Superparamagnetic islands: the three-island model

Lecturer: Take a model of an ultrathin discontinuous CoFeB layer in a MgO junction: equal, separate islands of volume V, each with a rigid moment Ms V along a unit vector m. An island feels the applied field H, and no field from its neighbours or from the electrodes. With easy axis n its energy is

E = K V [1 − (m·n)²] − μ0 Ms V m·H, with K > 0.

The axes n are random over all directions in space, and Ms, K and V do not depend on temperature. I define χ = M/H for H → 0 in SI units, where M is the component of the moment along H per volume of CoFeB.

Student: Random axes mean a great many islands. How small can the model be?

Lecturer: Three islands, with easy axes along x, y and z. Each island is symmetric about its own n, so it has one susceptibility χ∥ along n and another, χ⊥, across it. Its susceptibility matrix is χ⊥ 1 + (χ∥ − χ⊥) n nᵀ. The average of n nᵀ is one third of the unit matrix for random axes, and it is the same for the three axes x, y, z. In both cases

χ = (χ∥ + 2χ⊥)/3.

Student: Why three? One island tilted by an angle ψ with cos²ψ = 1/3 gives the same number.

Lecturer: It does, for the component along H. But if χ∥ ≠ χ⊥, that island is also magnetised across H, by (χ∥ − χ⊥) sin ψ cos ψ H, and the random layer is not. To match the layer for every field direction, the sum of n nᵀ must be proportional to the unit matrix, which has rank 3. Each island adds a matrix of rank 1, so at least three are needed.

Student: Then start with thermal equilibrium. Surely a larger K makes the islands stiffer and lowers χ?

Lecturer: Put H along z and let ξ = μ0 Ms V H/(kT). The Boltzmann weight is proportional to exp[σ(m·n)² + ξ m_z], with σ = KV/(kT). In zero field m and −m are equally likely, so the mean of m_z vanishes. To first order in ξ,

⟨m_z⟩ = ξ ⟨m_z²⟩₀,

where the subscript 0 means zero field. Let a be the zero-field mean of (m·n)², and b the mean square of one component across n. The z island contributes a, and the x and y islands contribute b each. Because m is a unit vector, a + 2b = 1. The average over the three islands is therefore

χ_eq = μ0 V Ms² (a + 2b)/(3kT) = μ0 V Ms²/(3kT).

K has dropped out.

Student: I would like to see that with numbers.

Lecturer: For σ = 25.33 the shares are a = 0.9596 and b = 0.0202. Make K ten times smaller at the same V and T, and they become a = 0.5835 and b = 0.2083. Before rounding, a + 2b is 1 both times. A larger K does lower the response of the x and y islands, but the z island gains what they lose.

Student: And if the islands cannot cross their barriers?

Lecturer: After cooling in zero field, half of the copies of each island sit near +n and half near −n. Blocked means that these populations stay fixed. First leave out thermal motion within a well, so that m rests at its energy minimum. The z island then gives nothing: its moments already lie along ±z, and a weak field along z does not turn them. For the x island, let θ be the angle from its axis towards z. The energy per volume is

K sin²θ − μ0 Ms H sin θ,

with its minimum at sin θ = (1/2) μ0 Ms H/K. Hence χ⊥ = (1/2) μ0 Ms²/K. The well near −x gives the same value, and so does the y island. The average is

χ_bl = (0 + 2χ⊥)/3 = (1/3) μ0 Ms²/K.

Student: Now V has dropped out instead. What decides which formula applies?

Lecturer: Time. In zero field the barrier between the wells is KV, reached at m ⊥ n. I take the Néel–Arrhenius law τ = τ0 exp[KV/(kT)] with constant τ0. As a convention, the response is blocked when τ exceeds the measuring time τm, and in equilibrium when τ is shorter. The switch comes at τ = τm:

T_B = KV/[k ln(τm/τ0)].

Student: So what does a zero-field-cooled curve do on warming?

Lecturer: In this model it jumps at T_B from χ_bl to χ_eq. The ratio is

χ_eq/χ_bl = KV/(kT_B) = ln(τm/τ0).

Let me put in numbers. I assume Ms = 10⁶ A/m, K = 2 × 10⁵ J/m³, V = 60 nm³ and τ0 = 10⁻⁹ s, and the measuring time is 100 s. These are parameters of the model, not data for a real film.

Barrier KV: 74.9 meV
ln(τm/τ0): 25.3
T_B: 34.3 K
χ_bl: 2.09
χ_eq at T_B: 53.0
Jump ratio: 25.3

Student: I don't believe the ratio. χ_eq is proportional to V, so islands twice as large should jump twice as high.

Lecturer: At a fixed temperature χ_eq would double. But T_B doubles too, to 68.6 K, and V/T_B stays the same. Both susceptibilities at the jump are unchanged.

The susceptibility χ on warming after zero-field cooling is plotted against temperature for islands of 60 nm³ and 120 nm³, with Ms = 10⁶ A/m, K = 2 × 10⁵ J/m³, τ0 = 10⁻⁹ s and τm = 100 s held fixed. Both curves start from the same blocked value and jump to the same height, the larger islands at twice the temperature. Once both are in equilibrium, the larger islands have twice the susceptibility at each temperature.

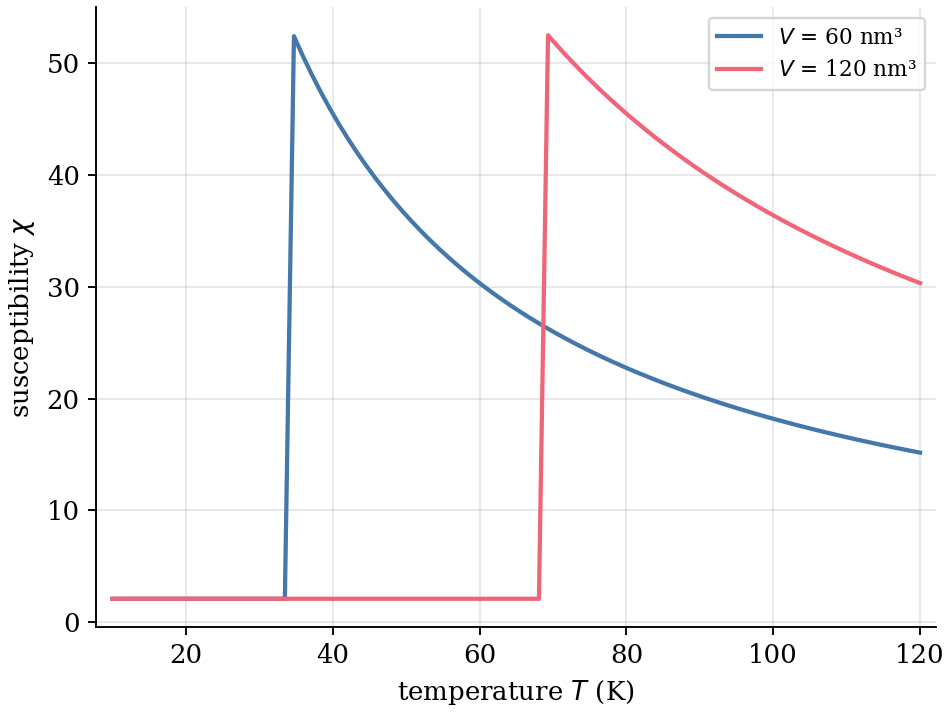

Student: Then what does change the ratio?

Lecturer: The measuring time, for a given τ0. Make τm ten times longer and the ratio rises by 2.30, to 27.6, while T_B falls to 31.5 K.

Student: One more objection. You let the moment fluctuate above T_B, but below it you froze it at the bottom of its well. Isn't that unfair?

Lecturer: It is a premise of the logarithm, and we can drop it. Keep the well populations fixed, but let m reach thermal equilibrium within its half of the sphere, m·n > 0 or m·n < 0. In the first half the mean of m·n in zero field is

q = ∫₀¹ u exp(σu²) du / ∫₀¹ exp(σu²) du,

and in the other half it is −q. The response to a weak field is now set by the variance, ⟨m_z²⟩ − ⟨m_z⟩². For the z island this is a − q². For the x and y islands it is still b, because their mean m_z is zero. The sum is 1 − q², so

χ_well = μ0 V Ms² (1 − q²)/(3kT).

The jump ratio becomes 1/(1 − q²). At the same T_B this is 24.5, against 25.3 before. Thermal motion in the wells raises the blocked response here and makes the jump smaller.

Student: So which part of the three-island result carries over to the random layer?

Lecturer: All of it, under the same premises, because the two averages of n nᵀ are equal. In equilibrium χ = μ0 V Ms²/(3kT), without K. Blocked at the energy minima, χ = (1/3) μ0 Ms²/K, without V. At T_B their ratio is ln(τm/τ0), without Ms, K or V.